EQUAL WASTE OF CONTINUOUS BLEED AND PARTIAL DUMPS
Quarter-bath replacement in a nickel sulfamate bath limited by organic residues

1. Model and conventions

– Well-mixed bath of constant volume V. One number describes its age: the residue level C, mass of organic residue per volume of bath.
– Residue forms at a constant rate G, mass per time for the whole bath.
– The residue is stable. It leaves the bath in discarded solution and by no other path.
– Fresh solution contains no residue.
– Cap: C may not exceed Cmax.

Two ways to respect the cap:

Bleed. Solution is withdrawn at a constant volume rate q and replaced at the same rate by fresh solution. The withdrawn liquid has the current level C.

Partial dumps. Each time C reaches Cmax, a fraction f of the bath is drained, 0 < f ≤ 1, and then the tank is refilled with fresh solution. Draining comes before refilling, so all the drained liquid is at Cmax. The operation takes no time on the scale of the cycle.

Symbols: r is the long-run mean volume discarded per time by dumps, C̄ the long-run time average of C.

Result to be derived:

  r = G/Cmax for every f, equal to the bleed rate q that holds the bath at Cmax;
  C̄ = (1 − f/2) Cmax for dumps, against Cmax for the steady bleed.

The comparison is made at equal peak level.

2. Route A: solve for the level in time

Bleed. The residue balance is

  V dC/dt = G − qC.

In the steady state dC/dt = 0, so C = G/q. Setting this equal to Cmax gives

  q = G/Cmax.

With this q and a clean bath at t = 0, the solution is

  C(t) = Cmax [1 − exp(−qt/V)].

It rises towards Cmax from below, so the cap is respected from the start. Its long-run average is Cmax.

Dumps. Between dumps nothing is withdrawn:

  V dC/dt = G, so C rises linearly with slope G/V.

A dump removes the mass fV·Cmax and leaves (1 − f)V·Cmax. After refilling to volume V the level is (1 − f)Cmax. With t counted from the dump,

  C(t) = (1 − f)Cmax + Gt/V.

The next dump comes at t = T, when C(T) = Cmax:

  GT/V = f Cmax, so T = fV Cmax/G.

Every later cycle starts from the same level and repeats this one. The level is a sawtooth of period T.

Discard rate. Each cycle discards the volume fV:

  fV/T = fV · G/(fV Cmax) = G/Cmax.

The fraction cancels because a dump twice as large buys a cycle twice as long.

Start-up. From a clean bath the first dump comes at t₁ = V Cmax/G, and dump number n at tₙ = t₁ + (n − 1)T. The volume discarded up to and including that dump, divided by the elapsed time, is

  nfV/[t₁ + (n − 1)T] → fV/T as n → ∞.

Between dumps n and n + 1 the ratio lies between nfV/tₙ₊₁ and nfV/tₙ, which have the same limit. Hence r = G/Cmax.

Mean level. Average over one cycle:

  C̄ = (1/T) ∫₀ᵀ [(1 − f)Cmax + Gt/V] dt
   = (1 − f)Cmax + (1/2)GT/V
   = (1 − f)Cmax + f Cmax/2
   = (1 − f/2)Cmax.

The start-up interval has finite length, so its weight in the long-run average tends to zero. This completes Route A.

3. Route B: two ledgers over a long run

This route does not solve for C(t) and does not use the cycle period. It keeps accounts of the residue mass M = VC and of its square.

Let M* = V Cmax. The run starts at M(0) = M₀ and lasts a time t, in which N dumps occur. The dump rule keeps 0 ≤ M ≤ M*.

First ledger: mass. Generation adds Gt. Each dump removes fM*. Therefore

  M(t) − M₀ = Gt − N f M*.

The discarded volume is D = N f V. Since M* = V Cmax, N f M* = D Cmax, and

  D = [Gt + M₀ − M(t)]/Cmax.

Both M₀ and M(t) lie between 0 and V Cmax, so

  |D − Gt/Cmax| ≤ V.

Over any run, however long, the discarded volume differs from Gt/Cmax by at most one bath volume. Division by t and t → ∞ give

  r = G/Cmax.

Bleed in the same ledger. In a steady bleed at Cmax the stored mass does not change. Generation Gt equals removal qt·Cmax, so q = G/Cmax. The two discard rates agree because in both cases each unit of discarded volume carries away the mass Cmax.

Second ledger: squared mass. Between dumps dM/dt = G, hence

  d(M²)/dt = 2GM.

At a dump M falls from M* to (1 − f)M*, and M² falls by

  M*² − (1 − f)²M*² = f(2 − f)M*².

Adding all changes over the run:

  M(t)² − M₀² = 2 ∫₀ᵗ GM dt′ − N f(2 − f)M*².

Since G is constant, the time average of M is

  (1/t) ∫₀ᵗ M dt′ = (1/2)[M(t)² − M₀²]/(Gt) + (N/t) f(1 − f/2)M*²/G.

The first term on the right is bounded in size by (1/2)M*²/(Gt) and tends to zero. The first ledger gives N/t → G/(fM*). The long-run average of M is therefore

  [G/(fM*)] · f(1 − f/2)M*²/G = (1 − f/2)M*.

Division by V gives C̄ = (1 − f/2)Cmax. This completes Route B.

4. Quarter-bath replacement in numbers

Model bath: V = 0.4 m³ and f = 0.25. Assumed parameters: cap Cmax = 2 kg/m³ and residue generation G = 0.0005 g/s. The numbers below belong to this model.

– Volume per dump: fV = 0.100 m³.
– Time between dumps: T = 4.63 days.
– Mean discard rate, dumps or bleed: G/Cmax = 0.0216 m³ per day.
– Level just after a dump: 1.50 kg/m³.
– Mean level with dumps: 1.75 kg/m³; with steady bleed: 2 kg/m³.

Other fractions in the same bath:

– f = 1/2: period 9.26 days, mean level 1.50 kg/m³.
– f = 1: period 18.5 days, mean level 1 kg/m³.

The discard rate is the same in all three cases.

A finite run. Start clean and run for 365 days. The bath is dumped 75 times and discards 7.50 m³. A bleed at q = G/Cmax from the first moment discards 7.88 m³. The difference, 0.384 m³, is the volume that the residue still in the dumped bath would occupy at level Cmax. It is less than V, as the first ledger requires. The second ledger gives a mean level of 1.71 kg/m³ for this run. That is below the long-run value because the run includes the first rise from a clean bath.

Comparison at equal mean level. A bleed that holds the bath steadily at (1 − f/2)Cmax must discard

  G/[(1 − f/2)Cmax],

which is larger than the dump rate by the factor 1/(1 − f/2). For quarter-bath dumps the factor is 8/7. So if the mean level, rather than the peak, is what has to be matched, dumps discard less.

Dumps discard as much as a bleed with the same peak level at every f, but less than a bleed with the same mean level, as the plot of daily discard against f shows for Cmax = 2 kg/m³ and G = 0.0005 g/s. The bleed matched in mean level starts from the dump rate at small f and reaches twice that rate at f = 1.

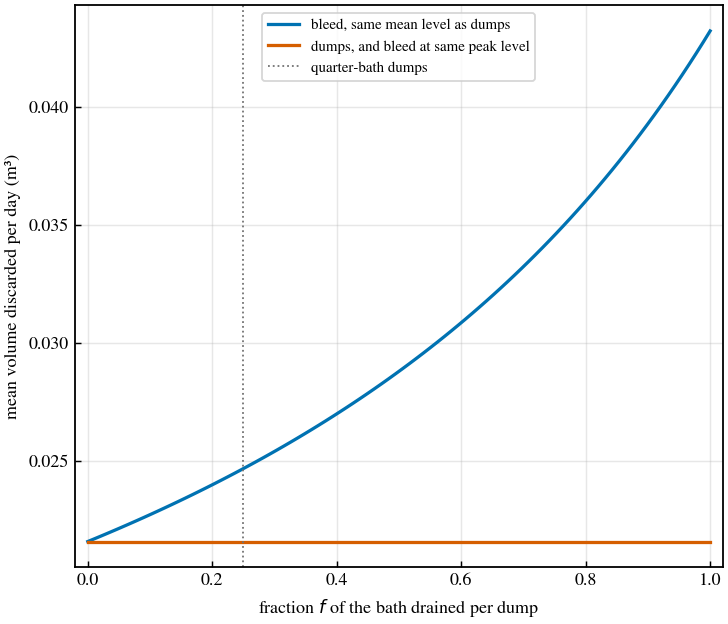

5. What each route assumes

Shared by both routes:

– Constant V, good mixing, residue-free make-up solution.
– A stable residue with no exit except discarded solution.
– Dumps made at Cmax, with draining before refilling.

Route A also uses:

– Constant G throughout each cycle. This makes the rise linear and the cycles identical.
– The same f at every dump. This fixes one period T.

Route B, discard rate:

– Constant G is not needed. If G varies but has a long-run mean, Gt is replaced by the total mass generated, and the mean of G appears in r.
– Equal fractions are not needed. With fractions f₁, f₂, … the removed mass is M*(f₁ + f₂ + …) and the discarded volume is V(f₁ + f₂ + …). Their ratio is still Cmax.
– What is needed is a bounded stored mass and discarded liquid at Cmax.

Route B, mean level:

– Constant G is needed, because it lets the integral of GM be written as G times the integral of M.
– The same f at every dump is needed to write the total loss of M² as N f(2 − f)M*².

Three changes of premise show what the shared assumptions do.

(a) Early dumps. If every dump is made at a level Cd < Cmax, the first ledger holds with Cd in place of Cmax. The discard rate becomes G/Cd, larger by the factor Cmax/Cd.

(b) Flushing instead of draining. Let fresh solution run into the full, mixed tank while an equal volume overflows, fast enough that generation during the flush can be set to zero. With v the volume passed, dC/dv = −C/V. Lowering C from Cmax to (1 − f)Cmax, with f < 1, takes

  v = V ln[1/(1 − f)] = V(f + f²/2 + f³/3 + …) > fV.

The period is still T, so the discard rate exceeds G/Cmax by the factor ln[1/(1 − f)]/f. For f = 0.25 this is 1.15. The overflow leaves at levels below Cmax, so each unit of volume carries less residue.

(c) An unstable residue. Let it also decay at the mass rate kVC, with k > 0 and G > kV Cmax so that the cap is still reached. The long-run mass ledgers are

  dumps: G = r Cmax + kV C̄;
  bleed at the cap: G = q Cmax + kV Cmax.

Subtraction gives

  r − q = kV(Cmax − C̄)/Cmax.

With dumps the level is below Cmax between dumps, so C̄ < Cmax and r > q. The lower mean level reduces the amount destroyed by decay, and the dumps must carry away the rest. Equality of the two discard rates thus rests on the stability of the residue.